# When can island areas simply be added?

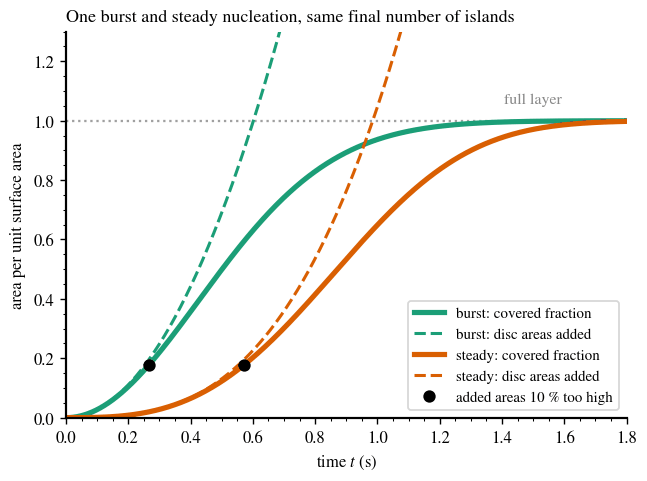

In this model film, islands one layer high nucleate at random on a large bare surface and spread as discs with constant edge speed $v$. Solid curves give the expected covered fraction $\theta$. Dashed curves give the summed disc area per unit surface area, $X$, which counts overlaps repeatedly.

For steady nucleation at rate $J$ per unit area and time, $X=\pi Jv^2t^3/3$. Suppose $J$ is made eight times smaller and $v$ is kept. Up to what time does $X$ exceed $\theta$ by no more than 10 %?

- **A.** about 0.6 s
- **B.** about 1.1 s
- **C.** about 1.6 s
- **D.** about 2.0 s

## Answer: B

Since $X\propto Jt^3$, an eightfold drop in $J$ doubles every time: the orange curves stretch by two along the axis and keep their heights. Read the time of the orange dot and double it.

The two black dots show how general the limit is. They lie at different times but at the same height, because random positions give $\theta=1-e^{-X}$ in both cases. The relative error, $X/\theta-1\approx X/2$ for small $X$, therefore depends only on how much area has been added. Adding areas is good to 10 % from the bare surface up to $\theta\approx0.18$, for a burst or for steady nucleation.

**Why the others fail.** Halve each time and look at the orange pair there.

- **A** keeps the old time limit. It corresponds to 0.3 s in the figure, where the dashed and solid curves still coincide to the eye. The simple sum remains good for longer.
- **C** stretches time by $\sqrt8$, the rule for a burst with eight times fewer islands, where $X\propto t^2$. At 0.8 s the orange curves are already clearly apart: the sum is nearly 30 % too high.
- **D** waits until the added areas amount to a full layer. At 1.0 s the solid curve shows that about a third of the surface is still bare.